# Reading a magnon gap backwards: exchange stiffness, g factor and anisotropy of strained fcc Ni

Four magnon energies contain three parameters: a stiffness $D$, a factor $g$ and an anisotropy energy $k$ per atom. This guide first derives how the energies depend on them, then inverts the relation and follows the errors. At each **Predict** prompt, stop and write down your own answer before reading on.

## 1. Conventions and premises

Spins up are the majority, and $m(\mathbf r)=n_\uparrow-n_\downarrow>0$ is the spin density. Without spin-orbit coupling the Kohn–Sham Hamiltonian is

$$h=-\frac{\hbar^2\nabla^2}{2m_e}+v(\mathbf r)+b(\mathbf r)\,\sigma_z,\qquad b=\frac{\partial e_{xc}(n,m)}{\partial m}.$$

Here $b$ is an energy, and $e_{xc}$ is the exchange-correlation energy density of the local spin-density approximation (LSDA). For a tilted spin density $\mathbf m$, LSDA depends on $|\mathbf m|$ alone, so its exchange-correlation field is $b\,\mathbf m/|\mathbf m|$.

A small transverse part $\delta m_x$ changes $|\mathbf m|$ in second order. To first order the transverse field is therefore $\delta b_x=(b/m)\,\delta m_x$, and the adiabatic transverse kernel is

$$f_{xc}(\mathbf r,\mathbf r')=\frac{b(\mathbf r)}{m(\mathbf r)}\,\delta(\mathbf r-\mathbf r').$$

The Kohn–Sham response $\chi_s$ is defined by $\delta m_x=\chi_s\,\delta b_x$, with integration over the repeated coordinate understood. The premises are that spin-flip transitions between states of different occupation have nonzero energy near $q=0$, and that $\chi_s$ is smooth there in wavevector and frequency.

## 2. The zero mode

**Predict.** Turn the field $b$ rigidly by a small angle $\theta$ from $z$ towards $x$. What happens to the spin density?

The kinetic energy and $v$ do not act on spin. The turned Hamiltonian thus has the turned orbitals, with the same energies and occupations. To first order $\delta b_x=\theta b$ and $\delta m_x=\theta m$, hence

$$\chi_s\,b=m .$$

Since $f_{xc}m=b$, it follows that

$$(1-\chi_s f_{xc})\,m=\chi_s b-\chi_s b=0 .$$

The interacting response $\chi=(1-\chi_s f_{xc})^{-1}\chi_s$ is therefore singular at zero wavevector and zero frequency. This is the Goldstone condition. It holds when $b$, $m$ and $\chi_s$ belong to the same self-consistent state.

## 3. Add frequency and a uniform field

Let the transverse field rotate as $\sigma_x\cos\omega t-\sigma_y\sin\omega t$, the sense in which $\hbar\omega>0$ lifts a majority electron into a minority state. With real orbitals $\phi$, energies $\varepsilon$ and occupations $f$,

$$\chi_s(\mathbf r,\mathbf r';\omega)=2\sum_{ij}\frac{(f_{i\uparrow}-f_{j\downarrow})\,\phi_{i\uparrow}(\mathbf r)\phi_{j\downarrow}(\mathbf r)\phi_{i\uparrow}(\mathbf r')\phi_{j\downarrow}(\mathbf r')}{\varepsilon_{i\uparrow}-\varepsilon_{j\downarrow}+\hbar\omega}.$$

Add a uniform field $B$ that favours the majority direction. It contributes $-\tfrac12 g\mu_BB\,\sigma_z$ to $h$. The two spin Hamiltonians then differ by $h_\uparrow-h_\downarrow=2b-g\mu_BB$. Taking this difference between $\phi_{j\downarrow}$ and $\phi_{i\uparrow}$ gives

$$\langle j{\downarrow}|\,2b-g\mu_BB+\hbar\omega\,|i{\uparrow}\rangle=(\varepsilon_{i\uparrow}-\varepsilon_{j\downarrow}+\hbar\omega)\langle j{\downarrow}|i{\uparrow}\rangle .$$

The right-hand factor cancels the denominator of $\chi_s$. Completeness of each set of orbitals then collapses the double sum to $n_\uparrow-n_\downarrow$:

$$\chi_s(\omega)\left[b+\tfrac12(\hbar\omega-g\mu_BB)\right]=m .$$

**Predict.** At which frequency is $m(\mathbf r)$ again a solution of $(1-\chi_sf_{xc})m=0$?

The solution requires $\chi_s(\omega)b=m$. The identity supplies this when the extra term vanishes, at

$$\hbar\omega=g\mu_BB .$$

The zero mode has moved to the Larmor energy, and its shape is that of the spin density $m(\mathbf r)$ in the presence of $B$. Without spin-orbit coupling, $g$ is the spin factor of the electron. Below, $g$ is left free to take up the effect of weak spin-orbit coupling.

## 4. Why the dispersion starts as $q^2$

Set $B=0$ and form the operator $A(\mathbf q,\omega)=f_{xc}-f_{xc}\chi_s(\mathbf q,\omega)f_{xc}$. A magnon is a zero mode of $A$. At $q=0$ the identity of section 3 gives

$$\langle m|A(0,\omega)|m\rangle=\int b\,m-\int b\,\chi_s(\omega)\,b=\frac{\hbar\omega}{2}\int b\,\chi_s(\omega)\,1 .$$

The integrals run over one primitive cell, which in fcc Ni holds one atom. As $\omega\to0$, the symmetry of $\chi_s$ and $\chi_sb=m$ turn the last integral into $\int m=m_s$, the spin moment per atom in Bohr magnetons. The term linear in frequency is thus $S\hbar\omega$ with $S=m_s/2$.

**Predict.** Which power of $q$ comes first?

Assume that the zero mode at $q=0$ is nondegenerate, and eliminate all components other than $m$. Inversion symmetry forbids a linear term in $\mathbf q$ in the remaining scalar, and cubic symmetry makes the quadratic term isotropic. Call that term $-SDq^2$. The magnon condition becomes $S\hbar\omega-SDq^2=0$ to leading order, or

$$\hbar\omega=Dq^2 .$$

Does the rotation argument also fix the sign of $D$? A model chain decides. Take one orbital per site, unit lattice spacing, hopping energy $-t$ with $t>0$, a full majority band and an empty minority band, split by $W>4t$. Then $m=1$ and $b=-W/2$ on each site, and the magnon condition is

$$1=\frac{W}{2\pi}\int_0^{2\pi}\frac{dp}{W-\hbar\omega+4t\sin(q/2)\sin p}=\frac{W}{\sqrt{(W-\hbar\omega)^2-16t^2\sin^2(q/2)}} .$$

Its solution is $\hbar\omega=W-\sqrt{W^2+16t^2\sin^2(q/2)}$, which starts as $-2t^2q^2/W$. The zero at $q=0$ is there, yet $D$ is negative and this ferromagnetic state is unstable. Symmetry fixes the zero and the power, while the sign and size of $D$ must come from a calculation or from data.

## 5. Spin-orbit coupling opens the gap

Spin-orbit coupling ties the spin direction to the lattice, so the rigid rotation now costs energy. A quadratic form in the direction of the spins that has cubic symmetry is a constant. A uniaxial term therefore needs a lower symmetry, and the specimen here is a model of fcc Ni strained along one axis. Its assumed anisotropy energy per atom is $k\sin^2\theta$ with $k>0$, where $\theta$ is the angle to that axis. Higher-order anisotropy and magnetic dipole interactions are left out of the model.

For slow, rigid precession, the azimuth $\varphi$ and $J=\hbar S\cos\theta$ are a canonical pair. With the field along the easy axis the energy per atom is

$$H=k\left(1-\frac{J^2}{\hbar^2S^2}\right)-\frac{g\mu_BB}{\hbar}\,J .$$

**Predict.** Find the precession frequency at small $\theta$ before you read the next line.

Hamilton's equation gives $\dot\varphi=\partial H/\partial J$. At $J\to\hbar S$ its magnitude times $\hbar$ is

$$\hbar\omega=\frac{2k}{S}+g\mu_BB=\frac{4k}{m_s}+g\mu_BB .$$

Let $K$ be the anisotropy energy per volume and $M$ the magnetisation. With $\Omega$ the volume per atom, $K=k/\Omega$ and $M=g\mu_BS/\Omega$. The gap then reads

$$\Delta=\frac{2g\mu_BK}{M}=\frac{4k}{m_s}.$$

The factor $g$ cancels once $M$ is expressed through $S$. To first order in $q^2$, $B$ and $k$ the three contributions add:

$$E(q,B)=\Delta+g\mu_BB+Dq^2 .$$

The strain may make $D$ depend on direction, so all wavevectors below lie along one fixed direction, and $D$ belongs to it.

## 6. The data

The following energies were made for this exercise. $B$ is the field inside the specimen, along the easy axis.

| Reading | $q$ (Å⁻¹) | $B$ (T) | $E$ (meV) |
|---|---|---|---|
| $E_{11}$ | 0.02 | 0.5 | 0.322 |
| $E_{12}$ | 0.02 | 2.5 | 0.572 |
| $E_{21}$ | 0.04 | 0.5 | 0.838 |
| $E_{22}$ | 0.04 | 2.5 | 1.092 |

Each reading has an independent random error of standard deviation $s=$ 0.003 meV and was then rounded to steps of $w=$ 0.001 meV. The spin moment of fcc Ni is 0.57 $\mu_B$ per atom (compiled value, M. Ekholm 2018). The model assumes that the strain leaves it unchanged.

**Predict.** Which combination of the four energies contains $D$ but neither $g$ nor $\Delta$?

## 7. The inversion

Subtracting the readings at $q_1$ from those at $q_2$ removes the gap and the field term. Subtracting those at $B_1$ from those at $B_2$ removes the gap and the dispersion. With $\delta Q=q_2^2-q_1^2$ and $\delta B=B_2-B_1$,

$$D=\frac{E_{21}+E_{22}-E_{11}-E_{12}}{2\,\delta Q},\qquad g=\frac{E_{12}+E_{22}-E_{11}-E_{21}}{2\mu_B\,\delta B}.$$

Let $\bar E$ be the mean of the four energies, $\bar Q=(q_1^2+q_2^2)/2$ and $\bar B=(B_1+B_2)/2$. Averaging the model over the four points gives

$$\Delta=\bar E-D\bar Q-g\mu_B\bar B,\qquad k=\frac{m_s\Delta}{4}.$$

These are also the least-squares estimates. The columns of the fit, a constant, $q^2-\bar Q$ and $B-\bar B$, are mutually orthogonal on this grid, so each coefficient is found by its own projection.

The numbers are:

- $D=$ 431.7 meV Å²
- $g=$ 2.177
- $\Delta=$ 0.0853 meV
- $k=$ 0.0122 meV per atom

Four readings and three parameters leave one check. In the model the combination $\rho=E_{11}-E_{12}-E_{21}+E_{22}$ vanishes, because no term contains both $q$ and $B$. The data give $\rho=$ 0.004 meV. Whether this is small enough depends on the errors.

The inversion amounts to drawing parallel lines in $q^2$ through the readings at $B_1=$ 0.5 T and $B_2=$ 2.5 T, then extrapolating to zero field. The plot shows these lines for the fitted $D$, $g$ and $\Delta$, together with the four readings. The slope is $D$, the spacing between the lines gives $g$, and the zero-field line meets the energy axis at the gap $\Delta=$ 0.0853 meV, below all the readings.

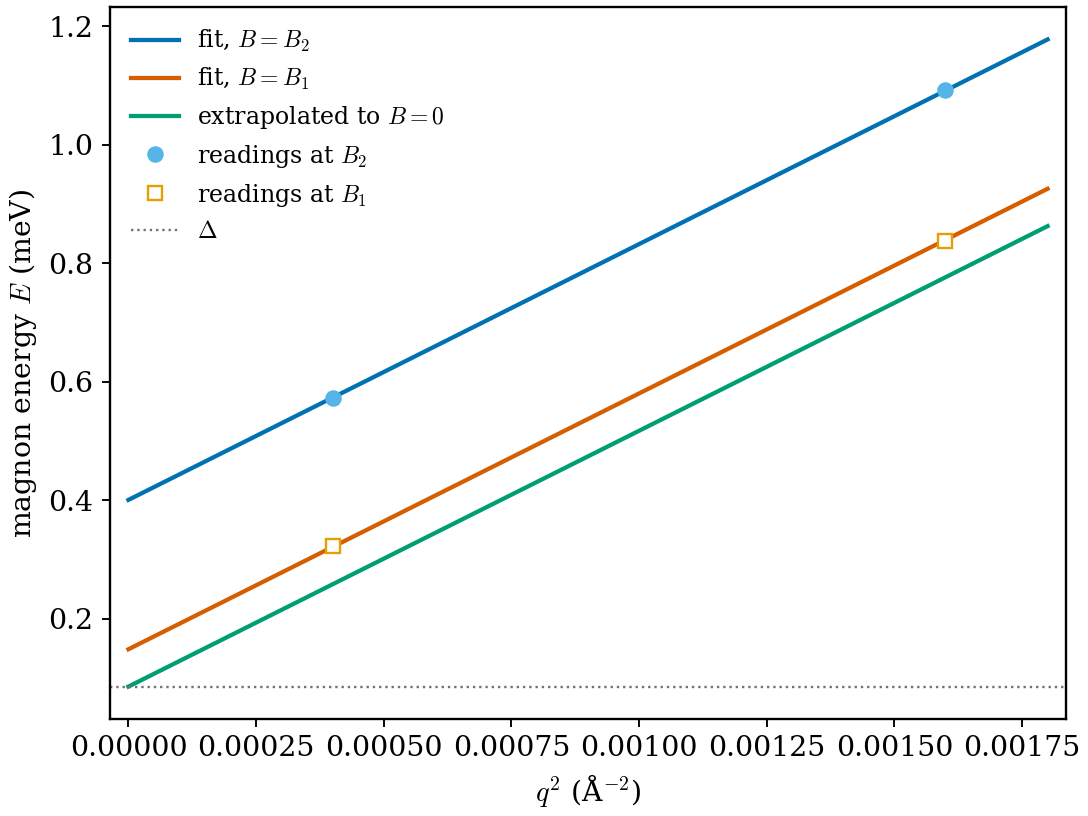

## 8. How random errors carry through

A rounding error spread evenly over a step $w$ has variance $w^2/12$. Treated as independent of the random error, it gives each reading the variance

$$\sigma^2=s^2+\frac{w^2}{12},$$

so $\sigma=$ 0.0030 meV.

The combination $\rho$ adds four independent errors with weights $\pm1$. Its standard deviation is $2\sigma=$ 0.0060 meV, which is larger than the $|\rho|$ found. The data are consistent with the additive model at this level.

The same counting applies to the numerators of $D$ and $g$:

$$\sigma_D=\frac{\sigma}{\delta Q},\qquad \sigma_g=\frac{\sigma}{\mu_B\,\delta B}.$$

**Predict.** The gap uses $\bar E$, $D$ and $g$, all from the same readings. Do their errors correlate?

The weights of the four readings are proportional to $(1,1,1,1)$, $(-1,-1,1,1)$ and $(-1,1,-1,1)$. Each pair has zero scalar product, so the three errors are uncorrelated and their variances add:

$$\sigma_\Delta^2=\sigma^2\left[\frac14+\left(\frac{\bar Q}{\delta Q}\right)^2+\left(\frac{\bar B}{\delta B}\right)^2\right].$$

The second and third terms are the price of extrapolating to $q=0$ and $B=0$. For $q_1,B_1\ge0$ each ratio is smallest, at $1/2$, when the lower setting is zero. The best such grid has $\sigma_\Delta=\sqrt3\,\sigma/2$.

For $k$ the moment enters too. Assume that its tabulated value is rounded to steps $w_m=$ 0.01 $\mu_B$, with an error independent of the energies. To first order,

$$\left(\frac{\sigma_k}{k}\right)^2=\left(\frac{\sigma_\Delta}{\Delta}\right)^2+\frac{1}{12}\left(\frac{w_m}{m_s\mu_B}\right)^2 .$$

The results with one standard deviation are:

- $D=$ 431.7 ± 2.5 meV Å²
- $g=$ 2.177 ± 0.026
- $\Delta=$ 0.0853 ± 0.0037 meV
- $k=$ 0.0122 ± 0.0005 meV per atom

The gap exceeds ten times its standard deviation, so within the model these readings establish a nonzero anisotropy.

## 9. Errors shared by all readings

**Predict.** Suppose each true wavevector is $(1+\epsilon)$ times the value in the table. Which of the parameters changes?

The dispersion term is then $D(1+\epsilon)^2q^2$ in terms of the tabulated $q$. The inferred stiffness is too large by the factor $(1+\epsilon)^2$, while $g$ and $\Delta$ stay as they were. For $\epsilon=$ 1 %, a value chosen for the exercise, $D$ is too large by 2.01 %. This exceeds the relative random error of 0.58 %.

Now let each true field exceed its tabulated value by $b_0$. The differences in $g$ cancel the offset, but the inferred gap grows by $g\mu_Bb_0$. For a chosen $b_0=$ 5 mT the shift is 6.3 × 10⁻⁴ meV, below $\sigma_\Delta$.

## 10. A last prediction: the field that closes the gap

Reverse the field against the spins while they still point along their original easy direction. The $q=0$ energy becomes $\Delta-g\mu_BB$ and vanishes at

$$B_A=\frac{\Delta}{g\mu_B}=\frac{2K}{M}.$$

The data give $B_A=$ 0.677 T.

**Predict.** Can $\sigma_\Delta$ and $\sigma_g$ be combined here as if they were independent?

They cannot, because $\Delta$ contains $-g\mu_B\bar B$. An error $\delta g$ changes $\Delta$ by $-\mu_B\bar B\,\delta g$, and the denominator contributes a further $-\mu_BB_A\,\delta g$ to the numerator of the relative change. To first order

$$\delta B_A=\frac{\delta\bar E-\bar Q\,\delta D-(\bar B+B_A)\,\mu_B\,\delta g}{g\mu_B},$$

and since the three errors on the right are uncorrelated,

$$\sigma_{B_A}=\frac{\sigma}{g\mu_B}\sqrt{\frac14+\left(\frac{\bar Q}{\delta Q}\right)^2+\left(\frac{\bar B+B_A}{\delta B}\right)^2}.$$

This gives 0.035 T. Ignoring the correlation would give 0.030 T, an underestimate: too large a $g$ lowers the inferred gap and raises the divisor, and both errors push $B_A$ down.